# Appendix: Site flatness of a wafer with parabolic thickness

**Conventions.** A circular wafer of radius $R$ rests with its back surface on an ideal plane, so the height of its front surface above that plane equals the thickness

$$t(r)=t_0+G\left(\frac{r}{R}\right)^2,\qquad 0\le r\le R ,$$

where $r$ is the distance from the wafer axis. The length $G$ is positive for a dished wafer (thin centre) and negative for a domed one; $t_0$ is large enough that $t>0$ everywhere. Put $\kappa=G/R^2$.

A site is a rectangle with sides $L_x$ and $L_y$ and diagonal $D=\sqrt{L_x^2+L_y^2}$. It is full if its four corners lie in the disc $r\le R$; since the disc is convex, the whole rectangle then lies in it. All deviations are measured along the thickness direction, and a range is a maximum minus a minimum. The global range is taken over the whole disc, without edge exclusion. The site range SFQR is the range of the front surface's deviations from the plane fitted to it by least squares over the site, with equal weight for equal area.

## Problem 1. The global range

Find the range of $t$ over the whole wafer.

**Solution.** With $s=(r/R)^2$ the thickness is $t_0+Gs$, where $s$ runs over the interval from 0 to 1. A linear function takes its extremes at the ends of the interval, here the wafer centre and the wafer edge. Their thicknesses differ by $G$, so

$$\text{global range}=|G| .$$

## Problem 2. The thickness seen from a site

A full site is centred at $(a,b)$, with the coordinate origin on the wafer axis and the axes parallel to the site's sides. Write the thickness in coordinates $u,v$ measured from the site centre. Then find the range of thickness within the site when $a\ge L_x/2$ and $b\ge L_y/2$.

**Solution.** Insert $x=a+u$ and $y=b+v$ into $r^2=x^2+y^2$:

$$t=\underbrace{t_0+\kappa(a^2+b^2)}_{\text{constant}}+\underbrace{2\kappa(au+bv)}_{\text{tilt}}+\underbrace{\kappa(u^2+v^2)}_{\text{curvature}} .$$

The position $(a,b)$ enters the constant and the tilt. The curvature term is free of it.

For the range, note that $\partial t/\partial u=2\kappa(a+u)$ and $\partial t/\partial v=2\kappa(b+v)$. Under the stated conditions $a+u\ge0$ and $b+v\ge0$ throughout the site, so neither derivative changes sign. The extremes therefore lie at the corner nearest to the wafer axis and the corner farthest from it. From $(a+L_x/2)^2-(a-L_x/2)^2=2aL_x$, and the same relation for $b$,

$$\text{thickness range in the site}=2|\kappa|\,(aL_x+bL_y).$$

This range grows with the distance of the site from the axes.

## Problem 3. The least-squares plane

Find the plane that fits the front surface best over the site.

**Solution.** Any plane can be written as the constant and tilt of Problem 2 plus a further plane $A+Bu+Cv$. The deviation of the surface from it is

$$e=\kappa(u^2+v^2)-A-Bu-Cv .$$

The quantity to be minimised is $Q=\iint e^2\,du\,dv$ over $|u|\le L_x/2$, $|v|\le L_y/2$. Integrals of terms odd in $u$ or in $v$ vanish. The means over the site that remain are

$$\langle u^2\rangle=\frac{L_x^2}{12},\qquad \langle v^2\rangle=\frac{L_y^2}{12},\qquad \langle u^4\rangle=\frac{L_x^4}{80},\qquad \langle v^4\rangle=\frac{L_y^4}{80}.$$

The variance of $u^2$ is thus $L_x^4/80-L_x^4/144=L_x^4/180$, and that of $v^2$ is $L_y^4/180$. Since $\langle u^2v^2\rangle=\langle u^2\rangle\langle v^2\rangle$, the two variances add. Completing the square in $A$ gives

$$\frac{Q}{L_xL_y}=\left(A-\frac{\kappa D^2}{12}\right)^2+\frac{B^2L_x^2}{12}+\frac{C^2L_y^2}{12}+\frac{\kappa^2(L_x^4+L_y^4)}{180}.$$

The last term is fixed and the others are squares with positive coefficients. The unique minimum is therefore at

$$A=\frac{\kappa D^2}{12},\qquad B=C=0 .$$

The best plane has the slopes $2\kappa a$ and $2\kappa b$ of the tilt term, and it takes up the whole dependence on position.

## Problem 4. The site range

Find SFQR for a full site, and compare it with the global range.

**Solution.** The deviation left by the best plane is

$$e(u,v)=\kappa\left(u^2+v^2-\frac{D^2}{12}\right).$$

Over the site $u^2+v^2$ runs from 0 at the centre to $L_x^2/4+L_y^2/4=D^2/4$ at the four corners. The extreme deviations are therefore

$$e_{\text{centre}}=-\frac{\kappa D^2}{12},\qquad e_{\text{corner}}=+\frac{\kappa D^2}{6}.$$

For $G>0$ the corners stand above the plane and the centre lies below it; for $G<0$ the signs are exchanged. In both cases the range is

$$\boxed{\ \text{SFQR}=\frac{|G|\,(L_x^2+L_y^2)}{4R^2}=|G|\left(\frac{D}{2R}\right)^2\ }$$

The centre coordinates $a,b$ have dropped out, so every full site of the same size has the same SFQR. The orientation of the sites does not matter either: turning the coordinate axes about the wafer axis until they are parallel to the sides leaves $t(r)$ unchanged.

The ratio of SFQR to the global range is the square of the site diagonal over the wafer diameter. Two opposite corners of a full site both lie in the disc, so $D\le2R$ and SFQR cannot exceed $|G|$.

## Problem 5. A grid of readings

The height is read without error on a grid $u_j=jL_x/(2m)$, $v_k=kL_y/(2n)$, with integers $-m\le j\le m$, $-n\le k\le n$ and $m,n\ge1$. The plane is fitted to these readings with equal weights. Does the site range change?

**Solution.** Sums now replace the integrals of Problem 3. The grid is symmetric in $u$ and in $v$, so the odd sums vanish and again $B=C=0$. The offset $A$ becomes $\kappa$ times the grid mean of $u^2+v^2$. With $\langle j^2\rangle=m(m+1)/3$,

$$A=\frac{\kappa}{12}\left(L_x^2\,\frac{m+1}{m}+L_y^2\,\frac{n+1}{n}\right).$$

This differs from the continuous fit, but an offset shifts all deviations equally and cancels from their range. The grid contains the site centre and the four corners, where the extremes lie. The range of the readings is therefore the SFQR of Problem 4 for every such $m$ and $n$.

## Problem 6. A dished test wafer

A silicon test wafer of diameter 450 mm has the parabolic thickness above, with an edge 500 nm thicker than its centre. Its sites measure 26 mm by 33 mm. Find the global range and SFQR. For the site centred at $a=$ 130 mm, $b=$ 99 mm, compare SFQR with the thickness range. Which $G$ would bring SFQR to a limit of 10 nm?

**Solution.** The wafer is dished, so $G=$ 500 nm, and $R=$ 225 mm. By Problem 1 the global range is 500 nm.

The farthest corner of the chosen site lies at

$$r=\sqrt{(a+L_x/2)^2+(b+L_y/2)^2},$$

which is 184 mm. This is less than $R$, so the site is full. The site diagonal is $D=$ 42.0 mm, and $(D/2R)^2=$ 0.00872. The results of Problems 2 and 4 give:

| Quantity | Formula | Value (nm) |
|---|---|---|
| Thickness range in the chosen site | $2G(aL_x+bL_y)/R^2$ | 131 |
| Deviation at the site corners | $GD^2/(6R^2)$ | 2.91 |
| Deviation at the site centre | $-GD^2/(12R^2)$ | −1.45 |
| SFQR | $GD^2/(4R^2)$ | 4.36 |

The thickness range in the chosen site is 30.1 times its SFQR. The difference is due to the tilt, which the fitted plane removes. For a site centred on the wafer axis the tilt is zero, and the thickness range equals SFQR, 4.36 nm.

The thickness range within a site is compared with its SFQR as the site centre moves outward along $a$, with $b=$ 99 mm, $G=$ 500 nm, and the wafer and site dimensions held fixed. The thickness range rises linearly with $a$, while SFQR stays at the same small value.

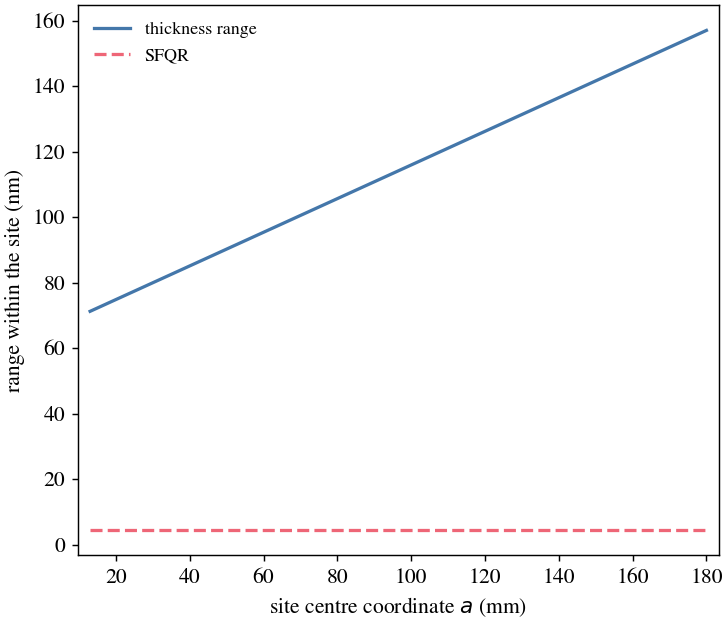

Solving the boxed result for $G$ at a limit $S$ gives

$$G_{\max}=\frac{4R^2S}{L_x^2+L_y^2}.$$

For $S=$ 10 nm this is 1147 nm. The wafer, with $G=$ 500 nm, meets the limit on every full site.